\section*{Duty-cycle shift from swelling of the infiltrated block: solution key}

\subsection*{Question}

A film of a lamellar block copolymer stands on a flat substrate with its lamellae upright. In each period of pitch $L$, one lamella is P2VP and the other is a second block. The P2VP takes up a platinum salt, and the second block takes up none. Before loading, the film has height $h_0$ and the P2VP fills the fraction $f$ of the pitch, with $0<f<1$. Loading multiplies the volume of the P2VP lamella by $g>1$, where the loaded volume counts polymer and salt together. The second block keeps its volume. The pitch is pinned, the length of the lines is fixed, and both blocks share one height $h$.

\begin{itemize}
\item[(a)] Find $h/h_0$ and the loaded width fraction $\varphi$ from a volume balance between the first and the last state. (5 marks)
\item[(b)] Derive both results again from the local flow of material during loading. (8 marks)
\item[(c)] Find the shift of the duty cycle, its largest value at given $g$, and the starting fraction that ends in equal lines. Evaluate them for the model film stated there. (5 marks)
\item[(d)] State what each route assumes, and show which premise carries which part of the result. (6 marks)
\end{itemize}

Convention: the duty cycle is the width of the P2VP line divided by the pitch, so it is $f$ before loading and $\varphi$ after it. The subscript B marks the P2VP and the subscript A the second block.

\subsection*{(a) First derivation: volume balance}

Take one period of the pattern and a length $\ell$ along the lines. Before loading, the two blocks in this cell have the volumes
\begin{equation}
V_A=(1-f)\,L\,\ell\,h_0 ,\qquad V_B=f\,L\,\ell\,h_0 .
\label{eq:before}
\end{equation}
Loading leaves $V_A$ as it is and turns $V_B$ into $gV_B$. (1 mark)

After loading, the lines have the widths $w_A$ and $w_B$ and the common height $h$. The length $\ell$ has not changed, so the volumes of the two blocks require
\begin{equation}
w_A\,h=(1-f)\,L\,h_0 ,\qquad w_B\,h=f\,g\,L\,h_0 .
\label{eq:after}
\end{equation}
(1 mark) The pinned pitch gives the third condition, $w_A+w_B=L$. Adding the two relations in (\ref{eq:after}) and dividing by $L h_0$ gives the height:
\begin{equation}
\frac{h}{h_0}=1-f+f g .
\label{eq:height}
\end{equation}
(1 mark) The second relation in (\ref{eq:after}), divided by $Lh$, gives the width fraction:
\begin{equation}
\varphi=\frac{w_B}{L}=\frac{f g\,h_0}{h}=\frac{f g}{1-f+f g} .
\label{eq:phi}
\end{equation}
(1 mark)

The second block conserves its volume but not its shape. Its width falls from $(1-f)L$ to $(1-f)L/(1-f+fg)$, while its height rises by the inverse factor. Dividing the two relations in (\ref{eq:after}) by each other gives the most compact form of the result,
\begin{equation}
\frac{\varphi}{1-\varphi}=g\,\frac{f}{1-f} ,
\label{eq:odds}
\end{equation}
so swelling multiplies the ratio of the two line widths by $g$. (1 mark)

An answer that puts all the growth into the width, $w_B=fgL$ with $w_A=(1-f)L$, earns no mark for the width fraction. Those widths add up to $(1-f+fg)L$, which exceeds $L$ for $g>1$ and contradicts the pinned pitch.

\subsection*{(b) Second derivation: flow of the growing material}

This route follows the material while the salt enters. Let $t$ be a progress variable that runs from 0 to 1, and let $G(t)$ be the volume factor reached at stage $t$. It is smooth, with $G(0)=1$ and $G(1)=g$. A dot denotes the derivative with respect to $t$. Each volume element of the P2VP grows at the relative rate
\begin{equation}
\gamma=\frac{\dot G}{G} .
\label{eq:rate}
\end{equation}

Let $x$ run across the lines and $z$ upward from the substrate. The mid-plane of a P2VP lamella lies at $x=0$, and the mid-plane of the neighbouring second block lies at $x=L/2$. The wall between the blocks is at $x=s(t)$, so that $\varphi(t)=2s/L$ and $\varphi(0)=f$. The material moves with velocity $u$ along $x$ and $v$ along $z$, and it does not move along the lines. The divergence of the velocity equals the local rate of volume growth:
\begin{equation}
\frac{\partial u}{\partial x}+\frac{\partial v}{\partial z}=
\left\{\begin{array}{ll}
\gamma , & 0<x<s ,\\
0 , & s<x<L/2 .
\end{array}\right.
\label{eq:div}
\end{equation}
(2 marks)

The top surface stays flat across both blocks. Take the vertical stretching as uniform, with $v=\varepsilon z$ and $\varepsilon=\dot h/h$. This velocity vanishes at the substrate and equals $\dot h$ at the top. Equation (\ref{eq:div}) then fixes the horizontal gradient as $\gamma-\varepsilon$ in the P2VP and $-\varepsilon$ in the second block. (1 mark)

By symmetry, $u=0$ at $x=0$. The blocks stay in contact, so $u$ is continuous at the wall. Integrating the gradient from the first mid-plane gives
\begin{equation}
u(s)=(\gamma-\varepsilon)\,s ,\qquad
u(L/2)=(\gamma-\varepsilon)\,s-\varepsilon\left(\frac{L}{2}-s\right)=\gamma s-\frac{\varepsilon L}{2} .
\label{eq:u}
\end{equation}
The pinned pitch holds the second mid-plane in place, so $u(L/2)=0$. With $s=\varphi L/2$ this yields
\begin{equation}
\varepsilon=\frac{\dot h}{h}=\gamma\,\varphi .
\label{eq:eps}
\end{equation}
(1 mark) The film rises at the growth rate of the P2VP, weighted by the share of the pitch that the P2VP fills at that stage.

The wall moves with the material, so $\dot s=u(s)=(\gamma-\varepsilon)s$. Inserting (\ref{eq:eps}) and multiplying by $2/L$ gives a logistic equation for the duty cycle:
\begin{equation}
\dot\varphi=\gamma\,\varphi\,(1-\varphi) .
\label{eq:logistic}
\end{equation}
(2 marks) Separate the variables and use $\gamma\,dt=dG/G$:
\begin{equation}
\int_f^{\varphi}\frac{dp}{p(1-p)}=\int_1^{g}\frac{dG}{G}
\quad\Longrightarrow\quad
\ln\frac{\varphi}{1-\varphi}-\ln\frac{f}{1-f}=\ln g .
\label{eq:separate}
\end{equation}
Exponentiation gives $\varphi/(1-\varphi)=gf/(1-f)$. Solving this for $\varphi$ yields
\begin{equation}
\varphi=\frac{f g}{1-f+f g} .
\label{eq:phi2}
\end{equation}
(1 mark)

For the height, stop the same integration at an intermediate stage, where $\varphi=fG/(1-f+fG)$, and insert this into (\ref{eq:eps}):
\begin{equation}
\ln\frac{h}{h_0}=\int_1^{g}\varphi\,\frac{dG}{G}
=\int_1^{g}\frac{f\,dG}{1-f+fG}
=\ln(1-f+fg) .
\label{eq:height2}
\end{equation}
(1 mark) Both results of part (a) are recovered. The function $G(t)$ enters through its end values, so the pace at which the salt enters has no effect on the final widths within this model.

\subsection*{(c) Shift, largest shift and compensation}

Subtracting $f$ from $\varphi$ gives the shift of the duty cycle:
\begin{equation}
\Delta=\varphi-f=\frac{f(1-f)(g-1)}{1-f+fg} .
\label{eq:shift}
\end{equation}
It is positive for $g>1$ and vanishes at $f=0$ and $f=1$. (1 mark) Its derivative with respect to $f$ is
\begin{equation}
\frac{d\Delta}{df}=\frac{g}{(1-f+fg)^2}-1 .
\label{eq:slope}
\end{equation}
The denominator increases with $f$, so the derivative changes sign once, from positive to negative, where $1-f+fg=\sqrt g$. The largest shift and its position are therefore
\begin{equation}
f_m=\frac{1}{1+\sqrt g} ,\qquad
\Delta_m=\frac{\sqrt g-1}{\sqrt g+1} .
\label{eq:max}
\end{equation}
(1 mark)

To end in equal lines, set $\varphi=1/2$ in (\ref{eq:odds}). Then $1=gf/(1-f)$, and the required starting fraction is
\begin{equation}
f_c=\frac{1}{1+g} .
\label{eq:comp}
\end{equation}
(1 mark)

The model film has a pitch of 30 nm, a starting height of 40 nm and a starting fraction $f=0.5$. Its volume factor is assumed to be $g=1.5$. The numbers below therefore describe this model film. (2 marks for the values)

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Before loading & After loading \\
\hline
Height (nm) & 40 & 50 \\
P2VP line width (nm) & 15 & 18 \\
Second-block line width (nm) & 15 & 12 \\
Duty cycle & 0.5 & 0.600 \\
\hline
\end{tabular}
\end{center}

The height grows by the factor 1.25, and the duty cycle shifts by 0.100. For the same $g$, the largest shift is 0.101, reached at $f_m=0.449$. Equal lines after loading require a starting fraction of 0.400, which means a P2VP line of 12 nm before loading.

The shift $\Delta$ of the duty cycle is plotted against the starting fraction $f$, with the volume factor held at $g=1.5$, 2 and 3 in turn. Each curve vanishes at both ends and has a single maximum, which grows and moves to smaller $f$ as $g$ increases.

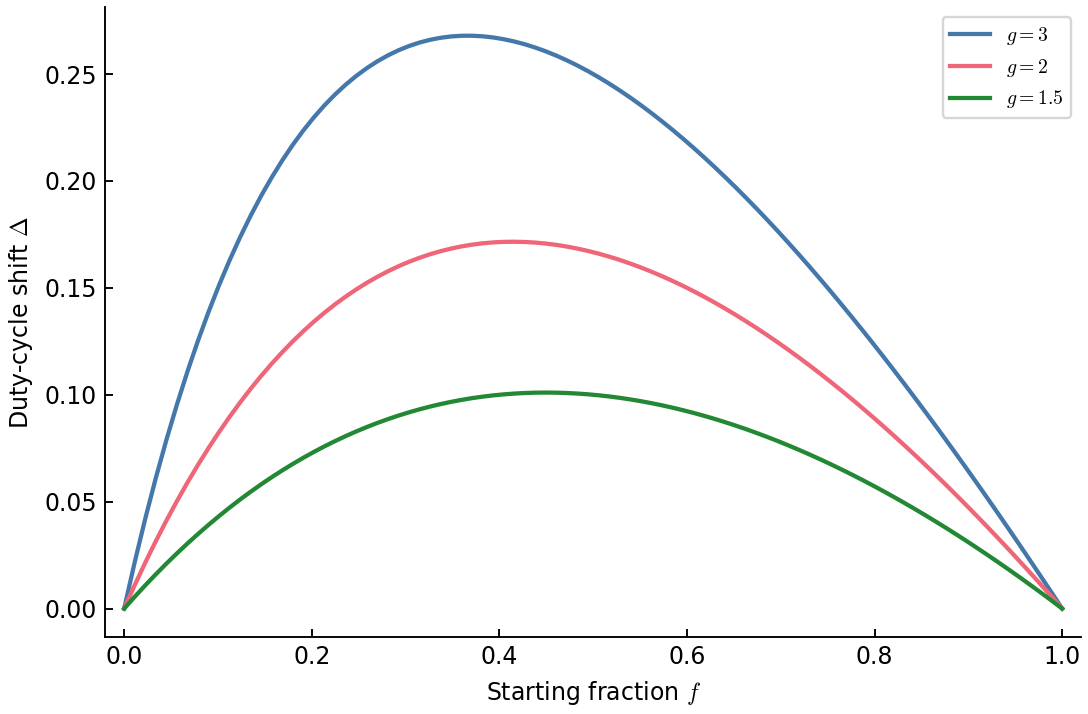

\subsection*{(d) What each route assumes}

\paragraph{Shared premises.} Both routes take the second block at constant volume, the length along the lines as fixed, the pitch as pinned and the final height as common to both blocks. Both also keep the polymer of each block within its own period. (1 mark)

\paragraph{Volume balance.} This route compares two states and needs the total volume of each block in them. It places no condition on the states between them, and the salt may be spread unevenly inside the P2VP. The walls need not be straight either. If the width of the P2VP line depends on height, its volume is
\begin{equation}
\ell\int_0^h w_B(z)\,dz=\ell\,h\,\overline{w}_B ,
\label{eq:mean}
\end{equation}
and the balance holds with the height-averaged width $\overline{w}_B$ in place of $w_B$. For such a line, (\ref{eq:phi}) gives the mean duty cycle and leaves the width at a chosen height open. (1 mark)

\paragraph{Flow of material.} As written, this route needs more. The growth rate is uniform in the P2VP, the vertical stretching is uniform in the film, and the common height and the pinned pitch hold at every stage. The wall moves with the material. The velocity $u$ does not depend on $z$, so the material also slides along the substrate at $z=0$. In return, the route gives the velocity at each point and predicts walls that stay vertical. (1 mark)

\paragraph{What the pinned pitch carries.} Suppose that the pitch changes to $\lambda L$ while the other premises stay. The volume balance becomes $\lambda h=(1-f+fg)h_0$, so that
\begin{equation}
\frac{h}{h_0}=\frac{1-f+fg}{\lambda} ,\qquad
\varphi=\frac{w_B}{\lambda L}=\frac{fg\,h_0}{\lambda h}=\frac{fg}{1-f+fg} .
\label{eq:pitch}
\end{equation}
The height depends on the pinning, and the width fraction does not. The flow route agrees. If the pitch grows at the relative rate $\kappa$, then $u(L/2)=\kappa L/2$ and $\varepsilon=\gamma\varphi-\kappa$. The duty cycle now changes at the relative rate
\begin{equation}
\frac{\dot\varphi}{\varphi}=\frac{\dot s}{s}-\kappa=\gamma-\varepsilon-\kappa=\gamma(1-\varphi) ,
\label{eq:kappa}
\end{equation}
which is (\ref{eq:logistic}) again. (1 mark)

\paragraph{What the common height carries.} Keep the pitch pinned, but let the P2VP end at a height $h_B=r\,h_A$, where $h_A$ is the height of the second block. The block volumes give $w_Bh_B=fgLh_0$ and $w_Ah_A=(1-f)Lh_0$. Their ratio is
\begin{equation}
\frac{w_B}{w_A}=\frac{\varphi}{1-\varphi}=\frac{g}{r}\,\frac{f}{1-f} .
\label{eq:step}
\end{equation}
A common height means $r=1$ and restores (\ref{eq:odds}). For $r=g$ the P2VP takes up its whole growth in height, and the duty cycle stays at $f$. The shift thus rests on the common height: the taller the P2VP stands above its neighbour, the smaller its width fraction. (1 mark)

\paragraph{What the constant volume of the second block carries.} If the second block changes its volume by a factor $q$ at common height, the first relation in (\ref{eq:after}) becomes $w_Ah=q(1-f)Lh_0$. The width ratio is then
\begin{equation}
\frac{\varphi}{1-\varphi}=\frac{g}{q}\,\frac{f}{1-f} ,
\label{eq:q}
\end{equation}
while the height factor becomes $q(1-f)+fg$. The duty cycle responds to the ratio $g/q$ of the two volume factors, and equal swelling of both blocks leaves it unchanged. (1 mark)